# How far does a metal island reach? Limits and scaling of surface capture

## Model and dimensional analysis

A Pd island on an alumina gate-dielectric film receives CO from the gas in two ways: directly, and through molecules that land on the film and diffuse to the island edge. The film route is treated here as a model with these premises:

- The island is an isolated disc of radius $R$ on an unbounded, uniform film.
- Molecules adsorb on the film at rate $F$ per area, diffuse with coefficient $D$, and desorb with rate constant $k_d$.
- The film is dilute, so its kinetics are linear, and the state is steady.
- Every molecule that reaches the disc edge is absorbed.

Let $J$ be the number of molecules per time entering through the edge. The five quantities $J,F,D,k_d,R$ involve three independent dimensions: number of molecules, length and time. Two dimensionless groups remain. With the diffusion length

$$L=\sqrt{D/k_d},\qquad x=R/L,$$

the result must have the form $J=FL^2\,\Phi(x)$. Dimensional analysis fixes the form, and the diffusion equation supplies $\Phi$.

## The capture rate

The density $n(r)$ on the film obeys

$$D\left(n''+\frac{n'}{r}\right)-k_d n+F=0,\qquad n(R)=0,\qquad n(\infty)=\frac{F}{k_d}.$$

Its solution, with modified Bessel functions $K_0$ and $K_1$, is

$$n(r)=\frac{F}{k_d}\left[1-\frac{K_0(r/L)}{K_0(R/L)}\right].$$

Since $K_0'=-K_1$, the inward flow $J=2\pi R D\,n'(R)$ is

$$J=2\pi RLF\,g(x),\qquad g(x)=\frac{K_1(x)}{K_0(x)}.$$

The capture area is $A=J/F=2\pi RL\,g$. Balancing adsorption against desorption over the whole film gives the same area as an integral:

$$A=\int_R^\infty \frac{K_0(r/L)}{K_0(R/L)}\,2\pi r\,dr.$$

The capture zone therefore has a graded edge, with a weight that falls from 1 at the disc to 0 far away.

## Large disc: a strip of width $L$

The Bessel recurrences give $g'=g^2-1-g/x$. Inserting $g=1+a_1/x+a_2/x^2+\dots$ and comparing powers yields $a_1=1/2$ and $a_2=-1/8$. Hence, for $R\gg L$,

$$A=2\pi RL+\pi L^2-\frac{\pi L^3}{4R}+\dots$$

The first term is a straight strip of width $L$ along the perimeter. The first two terms together are the area of a ring of width $L$ around the disc.

## Small disc: a logarithm

Let $\Lambda=\ln(2L/R)-\gamma$, where $\gamma$ is Euler's constant. For $x\to0$ the Bessel series are

$$K_0=\Lambda+\frac{x^2}{4}(\Lambda+1)+\dots,\qquad xK_1=1-\frac{x^2}{2}\left(\Lambda+\frac12\right)+\dots$$

Their quotient gives, for $R\ll L$,

$$A=\frac{2\pi L^2}{\Lambda}-\pi R^2\left(1+\frac1\Lambda+\frac1{2\Lambda^2}\right)+\dots$$

The leading logarithm alone is $2\pi L^2/\ln(L/R)$. It omits the constant $\ln2-\gamma=$ 0.116 from the denominator. The resulting relative error decays as $1/\ln(L/R)$, more slowly than the $R^2$ correction, so the constant should be kept.

## Regimes of each parameter

Define the local exponent $s=\partial\ln J/\partial\ln R$ at fixed $F$ and $L$. The equation for $g'$ gives

$$s=x\left(g-\frac1g\right).$$

Because $J=FL^2\Phi(x)$, the exponent of $J$ in $L$ is $2-s$. The exponents in $D$ and $k_d$ are then $1-s/2$ and $-(1-s/2)$.

These exponents are bounded. From $K_0=\int_0^\infty e^{-x\cosh t}dt$ and $K_1=\int_0^\infty e^{-x\cosh t}\cosh t\,dt$, $g$ is a weighted mean of $\cosh t$, so $g>1$. Its derivative is minus the variance of $\cosh t$, so $g'<0$. With $s=1+xg'/g$ it follows that $0<s<1$.

| Parameter varied | Small value | Large value |
|---|---|---|
| $F$ | $J\propto F$ | $J\propto F$ |
| $R$ | $2\pi L^2F/\Lambda$ | $2\pi RLF$ |
| $D$ | $2\pi RF\sqrt{D/k_d}$ | $2\pi FD/(k_d\Lambda)$ |
| $k_d$ | $2\pi FD/(k_d\Lambda)$ | $2\pi RF\sqrt{D/k_d}$ |

The exponent approaches $1/\Lambda$ for small $x$ and $1-1/(2x)$ for large $x$.

## Where the crossovers lie

**Logarithm to strip.** The halfway exponent $s=1/2$ occurs at $x_c=$ 0.242. In the separate parameters this is $R=x_cL$, $D=k_d(R/x_c)^2$ or $k_d=D(x_c/R)^2$.

The logarithmic formula follows the full capture area at small $R/L$ but climbs steeply away from it at larger $R/L$, where the ring formula draws closer. All three areas are plotted in units of $L^2$, so that they depend on $R/L$ alone, and the vertical line marks $x_c$.

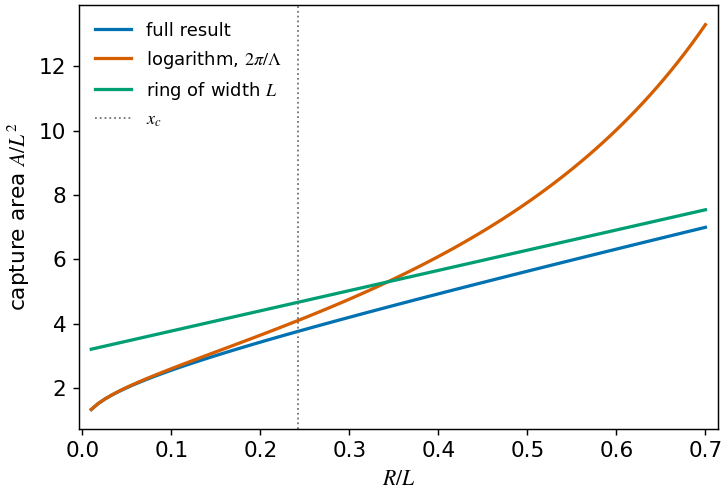

**Film supply to direct supply.** If the disc also adsorbs $F$ per area from the gas, its direct supply is $\pi R^2F$. The ratio of film supply to direct supply is $2g/x$, which falls as $x$ grows. It equals 1 at $x=$ 2.39. The ring formula puts this point at $x=1+\sqrt2=$ 2.41. Smaller discs receive more through the film than directly.

## Numbers from 400 to 600 K

Let molecules hop on a square lattice of spacing $a$ with total hop rate $\nu e^{-E_m/k_BT}$, and desorb with rate constant $\nu e^{-E_d/k_BT}$. Then $D=(a^2\nu/4)e^{-E_m/k_BT}$ and

$$L=\frac a2\exp\left(\frac{E_d-E_m}{2k_BT}\right).$$

The assumed parameters are $a=$ 0.3 nm, $E_m=$ 0.15 eV, $E_d=$ 0.45 eV, $\nu=$ 10¹³ s$^{-1}$, $R=$ 2 nm and a sticking probability $S=$ 0.5 on the film. The gas is CO of mass $m=$ 28 amu at pressure $p=$ 0.001 Pa and gas temperature $T_g=$ 300 K. Kinetic theory of an ideal gas gives

$$F=\frac{Sp}{\sqrt{2\pi mk_BT_g}}=$$

14.4 nm$^{-2}$ s$^{-1}$.

| Film $T$ (K) | $L$ (nm) | $R/L$ | $A$ (nm²) | $2\pi L^2/\Lambda$ (nm²) | Ring area (nm²) | $s$ | $J$ (s$^{-1}$) |
|---|---|---|---|---|---|---|---|
| 400 | 11.6 | 0.172 | 433 | 454 | 572 | 0.450 | 6220 |
| 500 | 4.88 | 0.410 | 119 | 148 | 136 | 0.584 | 1710 |
| 600 | 2.73 | 0.733 | 53.7 | 110 | 57.7 | 0.680 | 772 |

At the lowest temperature the logarithmic formula is closer to $A$ than the ring; at the highest, the ring is closer. Setting $L=R/x_c$ places the crossover at

$$T_c=\frac{E_d-E_m}{2k_B\ln[2R/(ax_c)]}=$$

434 K.

Heating reduces the supply because it shortens $L$. At fixed $F$ the apparent activation energy is

$$E_{app}=-\frac{\partial\ln J}{\partial(1/k_BT)}=-\left(1-\frac s2\right)(E_d-E_m).$$

It changes from −0.232 eV at 400 K to −0.198 eV at 600 K. The ratio of film supply to direct supply falls from 34.4 to 4.28 over the same range.

The dilute premise can be checked within the model. The site occupancy nowhere exceeds $a^2F/k_d$, which is largest at the lowest temperature, where it is 6.05 × 10⁻⁸.

## When do two facets act as one reactor?

This question concerns diffusion on the island, so it needs the facets' own diffusion length $L_f=\sqrt{D_f/k_f}$, where $k_f$ is the total first-order loss rate constant. Take two long facets of width $w$ sharing an edge, with equal $D_f$ and $k_f$ but supplies $F_1$ and $F_2$ per area. The density and flux are continuous at the shared edge, and no flux crosses the outer edges.

The density is the uniform value $(F_1+F_2)/(2k_f)$ plus a part odd about the shared edge. At distance $z$ into facet 1 the odd part is

$$\frac{F_1-F_2}{2k_f}\left[1-\frac{\cosh((w-z)/L_f)}{\cosh(w/L_f)}\right].$$

Averaging over each facet gives a difference in mean density of $q(F_1-F_2)/k_f$, with

$$q=1-\frac{\tanh u}{u},\qquad u=\frac w{L_f}.$$

Here $q=1$ means independent facets and $q=0$ means equal mean densities. The limits are

$$q=\frac{u^2}{3}-\frac{2u^4}{15}+\dots\quad(u\ll1),\qquad q\approx1-\frac1u\quad(u\gg1).$$

The halfway point $q=1/2$ lies at $w=$ 1.92 $L_f$. For an assumed width of 2 nm and an assumed $L_f$ of 10 nm, $q=$ 0.0131: the facets share nearly one density. The odd part is largest in magnitude at the outer edges, $z=w$. Since $|F_1-F_2|\le F_1+F_2$, its ratio to the uniform part is there at most $1-1/\cosh u$. Comparing power series term by term gives $\cosh u\le e^{u^2/2}$, so $1-1/\cosh u\le1-e^{-u^2/2}\le u^2/2$. For $w\ll L_f$ the odd part is therefore everywhere small compared with the uniform part, and a single density approximately describes both facets even though their supplies differ.